# Threshold hysteresis from the frozen trap window

An interface trap that exchanges no carrier with either band between the end of a gate sweep and the readout keeps the charge that the sweep gave it. We find the range of trap energies for which this happens, and from it the difference between the threshold voltages read after the positive and the negative end of the sweep.

## Premises and conventions

Energies are electron energies at the oxide–semiconductor interface. They increase from the valence band edge $E_v$ to the conduction band edge $E_c$, and $E_g=E_c-E_v$. The elementary charge is $q>0$, Boltzmann's constant is $k$, and the temperature $T$ is constant. Charges and capacitances are taken per unit area. The trap density $D_{it}$ counts traps per unit area and unit energy, so with $D_{it}$ in cm⁻² eV⁻¹ all energies are to be inserted in eV. The occupancy $f(E,t)$ is the probability that a trap at energy $E$ holds an electron at time $t$.

1. **Electrostatics.** The structure is one-dimensional, and the traps form a sheet at the interface. The oxide has thickness $t_{ox}$, relative permittivity $\varepsilon_r$ and capacitance $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$. All other oxide charge is fixed and is represented by a sheet charge $Q_f$ at the interface. The semiconductor charge $Q_s(\psi_s)$ is the same function of the surface potential $\psi_s$ after either sweep end.
2. **Traps.** The traps are independent. Each has one level, a degeneracy factor of one, and two charge states that differ by one electron. The density $D_{it}$ is uniform across the gap.
3. **Kinetics.** The traps exchange carriers with the bands by Shockley–Read–Hall capture and emission. The capture cross sections $\sigma_n$ and $\sigma_p$ do not depend on $E$, and the emission rates keep their equilibrium values at every gate bias.
4. **Full filling.** At the positive sweep end every trap holds an electron, and at the negative end every trap is empty. The two histories are called the $+$ and $-$ branches. In each, $t=0$ is the moment at which the gate leaves the sweep end.
5. **No recapture.** No free electron or hole is captured between $t=0$ and the readout.
6. **Readout.** Both branches are read after the same delay $t_m$. The threshold voltage $V_T$ is the gate voltage that produces a fixed surface potential $\psi_T$ when the occupancy is held at its value at $t_m$.

## From trap occupancy to threshold voltage

Let $V_{ms}$ be the work-function difference between gate and semiconductor, expressed in volts. At gate voltage $V_G$ the oxide carries the voltage $V_G-V_{ms}-\psi_s$, so the gate charge is $C_{ox}(V_G-V_{ms}-\psi_s)$. By Gauss's law this charge balances the sum of all the others, which gives

$$
V_G=V_{ms}+\psi_s-\frac{Q_s(\psi_s)+Q_f+Q_{it}}{C_{ox}}. \tag{1}
$$

A donor-like trap has the mean charge $q(1-f)$ and an acceptor-like trap has $-qf$. With $N_d$ donor-like traps per unit area, the trapped charge is therefore

$$
Q_{it}=qN_d-qD_{it}\int_{E_v}^{E_c}f(E,t)\,dE. \tag{2}
$$

We define the hysteresis as $\Delta V_T=V_T^+-V_T^-$ and evaluate Eq. (1) at $\psi_s=\psi_T$ for both branches. The terms $V_{ms}$, $\psi_T$, $Q_s$, $Q_f$ and $qN_d$ are common to the two and cancel, leaving

$$
\Delta V_T=\frac{qD_{it}}{C_{ox}}\,W,\qquad 
W=\int_{E_v}^{E_c}\left[f^+(E,t_m)-f^-(E,t_m)\right]dE. \tag{3}
$$

The energy $W$ is the effective width of the part of the gap that remembers the sweep. Since $N_d$ has cancelled, the hysteresis does not depend on whether the traps are donors or acceptors. Since $\psi_T$ has cancelled, the two curves $V_G(\psi_s)$ at frozen occupancy are displaced rigidly, and the same $\Delta V_T$ separates them at every surface potential.

## Emission rates

Let $n$ and $p$ be the free carrier densities at the interface, $v_n$ and $v_p$ their thermal velocities, and $c_n=\sigma_nv_n$ and $c_p=\sigma_pv_p$ the capture coefficients. An empty trap fills by capturing an electron or by emitting a hole, at the rates $c_nn$ and $e_p$. A filled trap empties by emitting an electron or by capturing a hole, at the rates $e_n$ and $c_pp$. Hence

$$
\frac{\partial f}{\partial t}=(c_nn+e_p)(1-f)-(e_n+c_pp)f. \tag{4}
$$

The emission rates follow from detailed balance in a nondegenerate equilibrium state with Fermi level $E_F$. With the effective densities of states $N_c$ and $N_v$, that state has

$$
n=N_ce^{-(E_c-E_F)/kT},\qquad p=N_ve^{-(E_F-E_v)/kT},\qquad \frac{1-f}{f}=e^{(E-E_F)/kT}.
$$

The exchange with each band balances separately, so $c_nn(1-f)=e_nf$ and $c_ppf=e_p(1-f)$. The Fermi level drops out of both relations, and

$$
e_n=\nu_n\,e^{-(E_c-E)/kT},\qquad e_p=\nu_p\,e^{-(E-E_v)/kT}, \tag{5}
$$

with the prefactors

$$
\nu_n=\sigma_nv_nN_c,\qquad \nu_p=\sigma_pv_pN_v.
$$

By premise 3 these rates also hold during the delay.

## Relaxation of the two branches

Premise 5 removes the capture terms from Eq. (4):

$$
\frac{\partial f}{\partial t}=e_p-(e_n+e_p)f. \tag{6}
$$

At each energy this is a linear equation with constant coefficients. Its solution is

$$
f(E,t)=f_\infty+\left[f(E,0)-f_\infty\right]e^{-(e_n+e_p)t},\qquad f_\infty=\frac{e_p}{e_n+e_p}. \tag{7}
$$

The limit $f_\infty$ does not depend on the initial state and cancels when one branch is subtracted from the other. Premise 4 gives $f^+(E,0)=1$ and $f^-(E,0)=0$, so the difference at readout is

$$
S(E)\equiv f^+(E,t_m)-f^-(E,t_m)=e^{-(e_n+e_p)t_m}. \tag{8}
$$

This survival factor is positive at every energy. By Eq. (3), the threshold read after the positive sweep end is thus the higher of the two.

## The frozen window

Define the demarcation energies $E_n$ and $E_p$ as the levels whose emission times equal the delay, $e_n(E_n)t_m=1$ and $e_p(E_p)t_m=1$. Solving Eq. (5) for them gives

$$
E_n=E_c-kT\ln(\nu_nt_m),\qquad E_p=E_v+kT\ln(\nu_pt_m). \tag{9}
$$

In terms of these energies the survival factor is a product of two edge functions:

$$
S(E)=\exp\!\left[-e^{(E-E_n)/kT}\right]\exp\!\left[-e^{(E_p-E)/kT}\right]. \tag{10}
$$

The first factor falls from one to zero within a few $kT$ of $E_n$, and the second rises from zero to one within a few $kT$ of $E_p$. When $E_n$ lies many $kT$ above $E_p$, the gap divides into three regions:

- Above $E_n$, the traps of the $+$ branch have emitted their electrons, and both branches are empty.
- Below $E_p$, the traps of the $-$ branch have emitted their holes, and both branches are full.
- Between $E_p$ and $E_n$, neither emission has had time to occur. The $+$ branch is still full and the $-$ branch is still empty.

The middle region is the frozen window. The distance between its demarcation energies is

$$
W_0=E_n-E_p=E_g-kT\ln(\nu_nt_m)-kT\ln(\nu_pt_m). \tag{11}
$$

Replacing the two edge functions by sharp steps would give $W=W_0$. To include their shape, we integrate Eq. (8) as it stands.

## The integral over the gap

By Eq. (5), the product $e_ne_p$ does not depend on $E$. The two rates are equal at the energy $E_0$, where they take the value $e_0$:

$$
E_0=\frac{E_c+E_v}{2}+\frac{kT}{2}\ln\frac{\nu_p}{\nu_n},\qquad e_0=\sqrt{\nu_n\nu_p}\;e^{-E_g/2kT}. \tag{12}
$$

With $u=(E-E_0)/kT$ the rates become $e_n=e_0e^{u}$ and $e_p=e_0e^{-u}$, and their sum is $2e_0\cosh u$. Introduce the dimensionless delay

$$
a=e_0t_m=e^{-W_0/2kT}, \tag{13}
$$

where the second form follows from Eqs. (11) and (12). Then $S=\exp(-2a\cosh u)$. The modified Bessel function of the second kind has the representation $K_0(z)=\int_0^\infty e^{-z\cosh u}\,du$ for $z>0$. Extending the energy integral to the whole real axis and using the evenness of $\cosh u$, we obtain

$$
W=2kT\,K_0(2a)-\delta, \tag{14}
$$

where $\delta$ is the integral of $S$ over the added ranges $E>E_c$ and $E<E_v$.

To bound $\delta$, take any energy $E_*$ and put $y=e_n(E_*)t_m$. Since $S\le e^{-e_nt_m}$, the substitution $s=e_nt_m$, with $dE=kT\,ds/s$, gives

$$
\int_{E_*}^{\infty}S\,dE\le kT\int_y^\infty\frac{e^{-s}}{s}\,ds\le kT\,\frac{e^{-y}}{y}. \tag{15}
$$

The same bound holds for the range below $E_*$ with $y=e_p(E_*)t_m$. At the two band edges $y$ equals $\nu_nt_m$ and $\nu_pt_m$, so

$$
0<\delta\le kT\left(\frac{e^{-\nu_nt_m}}{\nu_nt_m}+\frac{e^{-\nu_pt_m}}{\nu_pt_m}\right).
$$

From here on we require $\nu_nt_m\gg1$ and $\nu_pt_m\gg1$, which makes $\delta$ exponentially small compared with $kT$, and we drop it.

## The open window

For $W_0\gg kT$, Eq. (13) gives $a\ll1$. The small-argument series of the Bessel function is

$$
K_0(2a)=-(\ln a+\gamma)+a^2(1-\gamma-\ln a)+O(a^4\ln a),
$$

where $\gamma$ = 0.5772 is Euler's constant. Inserting it in Eq. (14) and using $-2kT\ln a=W_0$ gives

$$
W=W_0-2\gamma kT+2kT\,a^2(1-\gamma-\ln a)+\dots \tag{16}
$$

The third term is of order $W_0e^{-W_0/kT}$ and vanishes exponentially as the window widens. Keeping the first two terms and substituting in Eq. (3) gives the result:

$$
\boxed{\;\Delta V_T=\frac{qD_{it}}{C_{ox}}\Big[E_g-kT\ln(\sigma_nv_nN_ct_m)-kT\ln(\sigma_pv_pN_vt_m)-2\gamma kT\Big]\;} \tag{17}
$$

It holds under premises 1–6, for $\nu_nt_m\gg1$, $\nu_pt_m\gg1$ and $W_0\gg kT$. The first three terms in the bracket are the sharp-edge width $W_0$: the whole gap, less the part emptied by electron emission and the part filled by hole emission.

The last term comes from the shape of the edges. With $x=(E-E_n)/kT$ and the unit step $\theta$, the area between the upper edge function and a sharp step at $E_n$ is, in units of $kT$,

$$
\int_{-\infty}^{\infty}\left[e^{-e^{x}}-\theta(-x)\right]dx=\int_0^\infty e^{-s}\ln s\,ds=-\gamma .
$$

The first equality follows by substituting $s=e^x$ and integrating by parts on each side of $s=1$. The lower edge is the mirror image of the upper one, so each edge narrows the window by $\gamma kT$.

Two consequences follow from Eq. (17). With the other parameters fixed, a change of the gap changes the hysteresis by $qD_{it}/C_{ox}$ times that change. A tenfold longer delay moves each edge inward by $kT\ln10$, so that

$$
\Delta V_T(t_m)-\Delta V_T(10\,t_m)=2\ln 10\;\frac{qD_{it}\,kT}{C_{ox}}. \tag{18}
$$

This loss per decade contains neither the gap nor the cross sections. At known $T$ and $C_{ox}$ it determines $D_{it}$.

## Closure of the window

The demarcation energies meet at $E_0$ when $W_0=0$, that is, when $a=1$. With the intrinsic density $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$, this happens at the delay

$$
t_c=\frac{1}{e_0}=\frac{e^{E_g/2kT}}{\sqrt{\nu_n\nu_p}}=\frac{1}{n_i\sqrt{c_nc_p}}. \tag{19}
$$

The bracket in Eq. (17) equals $-2kT(\ln a+\gamma)$ and turns negative for $a>e^{-\gamma}$, whereas $W$ is positive by Eq. (8). Near and beyond closure, Eq. (14) must therefore be used. We take $e_0\ll\nu_n,\nu_p$, which places $E_0$ well inside the gap and keeps $\delta$ small compared with the Bessel term. At $t_m=t_c$ the remaining width is $2K_0(2)\,kT$, or 0.228 $kT$. For $t_m\gg t_c$, the asymptotic form $K_0(z)\simeq\sqrt{\pi/2z}\,e^{-z}$ gives

$$
\Delta V_T\simeq\frac{qD_{it}\,kT}{C_{ox}}\sqrt{\frac{\pi t_c}{t_m}}\;e^{-2t_m/t_c}. \tag{20}
$$

The logarithmic decay of the open window thus ends in an exponential decay.

## What the filling and recapture premises require

**Filling.** For general initial occupancies, Eq. (7) multiplies $S(E)$ by $f^+(E,0)-f^-(E,0)$. Suppose this difference equals one from $E_p-mkT$ to $E_n+mkT$, with $m>0$, and lies between zero and one elsewhere. Equation (15) with $y=e^m$ then limits the loss of width to $2kT\exp(-m-e^m)$, which is 1.7 × 10⁻⁴ $kT$ for $m=2$. To this accuracy it suffices that the sweep ends fill and empty the window and a margin of $2kT$ on each side.

**Recapture.** Let $\tilde f$ solve the full Eq. (4), let $f$ solve Eq. (6) from the same initial state, and put $g=\tilde f-f$. Subtraction gives

$$
\frac{\partial g}{\partial t}=-(e_n+e_p)g+c_nn(1-\tilde f)-c_pp\tilde f,\qquad g(E,0)=0.
$$

The first term on the right damps $g$. Because $0\le\tilde f\le1$, the other two together have a magnitude of at most $c_nn+c_pp$. Therefore

$$
|g(E,t_m)|\le\Lambda\equiv\int_0^{t_m}(c_nn+c_pp)\,dt. \tag{21}
$$

Integrating over the gap for both branches shows that capture changes $W$ by at most $(\Lambda^++\Lambda^-)E_g$. If the surface carriers follow Boltzmann statistics with one constant Fermi level, Eq. (5) gives $c_nn=e_n(E_F)$ and $c_pp=e_p(E_F)$, so that

$$
\Lambda=e^{(E_F-E_n)/kT}+e^{(E_p-E_F)/kT}.
$$

Premise 5 is then met when the surface Fermi level lies many $kT$ inside both edges of the window.

Suppose instead that both branches are exposed to the same electron density $n_s$ for a part $\tau$ of the delay. Equation (4) adds $c_nn_s$ to the decay rate of $f^+-f^-$ at every energy, and the hysteresis is multiplied by $e^{-c_nn_s\tau}$. A readout in inversion reproduces Eq. (17) if $\tau\ll1/(c_nn_s)$. Alternatively, the rigid displacement found in Eq. (3) allows $\Delta V_T$ to be read at a surface potential in depletion for which $\Lambda$ is small.

## Numerical illustration: a model 6H-SiC MOS device

Consider a model of a 6H-SiC MOS device at $T$ = 300 K, read after $t_m$ = 1 ms. All the parameters in the following table are assumed, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Band gap $E_g$ | 3.0 eV |
| $N_c$ | 2 × 10¹⁹ cm⁻³ |
| $N_v$ | 3 × 10¹⁹ cm⁻³ |
| $v_n=v_p$ | 10⁷ cm/s |
| $\sigma_n$ | 10⁻¹⁵ cm² |
| $\sigma_p$ | 10⁻¹⁶ cm² |
| $D_{it}$ | 5 × 10¹¹ cm⁻² eV⁻¹ |
| $t_{ox}$ | 50 nm |
| $\varepsilon_r$ | 3.9 |

These give $kT$ = 25.9 meV, $C_{ox}$ = 69.1 nF/cm² and $qD_{it}/C_{ox}$ = 1.16 V per eV of window. The products $\nu_nt_m$ = 2.0 × 10⁸ and $\nu_pt_m$ = 3.0 × 10⁷ are both much larger than one.

By Eq. (9), electron emission has emptied the top 0.494 eV of the gap, and hole emission has filled the bottom 0.445 eV. The sharp-edge width is $W_0$ = 2.061 eV, or 79.7 $kT$, so the window is open. Subtracting $2\gamma kT$ = 29.8 meV leaves $W$ = 2.031 eV, and numerical integration of Eq. (8) between the band edges gives the same 2.031 eV. Equation (17) yields

**$\Delta V_T$ = 2.36 V.**

The sharp-edge width alone would give 2.39 V, which is higher by 1.5 %. By Eq. (18), each further decade of delay removes 138 mV, so that 1.94 V remains after 1 s. The window closes at $t_c$ = 2.0 × 10¹⁴ s.

If both surface carrier densities stay below an assumed 10⁶ cm⁻³ during the delay, Eq. (21) gives $\Lambda\le$ 1.1 × 10⁻⁵ for each branch. Recapture then changes the hysteresis by at most 0.077 mV. An assumed inversion density of 10¹⁶ cm⁻³ would instead reduce it by a factor $e$ in 10 ns.

The assumed gap is smaller than the compiled value of 3.26 eV for 4H-SiC (Deguchi 2016, temperature not stated). With that gap and all other parameters unchanged, the model gives 2.66 V at $t_m$ = 1 ms. The emission depths in Eq. (9) are the same in both cases, so the smaller gap narrows the frozen window by the full difference of 0.26 eV and lowers the hysteresis by 0.30 V.

How long does the hysteresis survive, and how far does the logarithmic law describe it? The figure shows $\Delta V_T$ from Eqs. (3) and (14) against the delay for the gaps of 3.0 eV and 3.26 eV, at 300 K and with the other parameters as in the table: while the window is open, the two curves run parallel, 0.30 V apart, and lose 138 mV per decade. Equation (17), drawn for the smaller gap, follows the full result until the delay approaches $t_c$ = 2.0 × 10¹⁴ s, where it turns negative while the full result decays to zero.

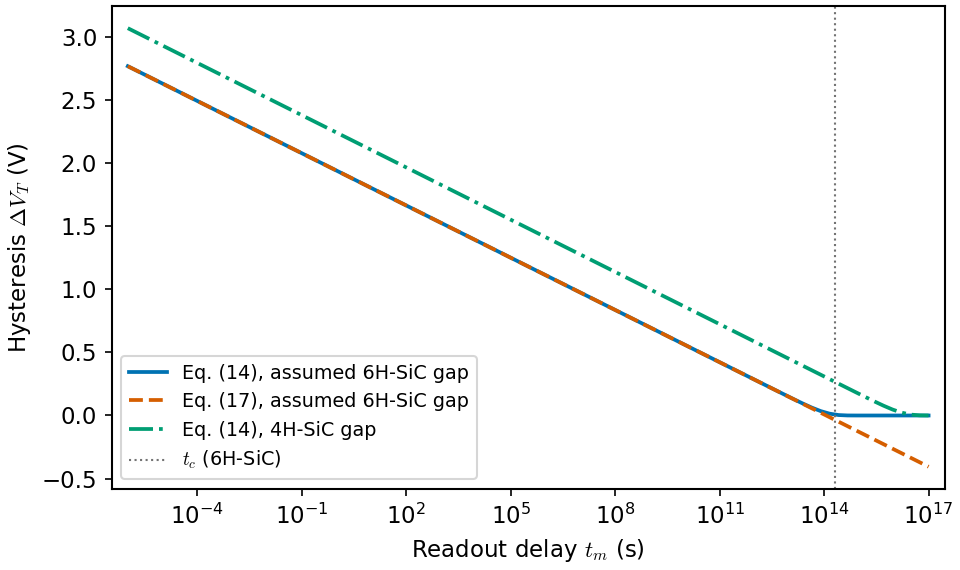

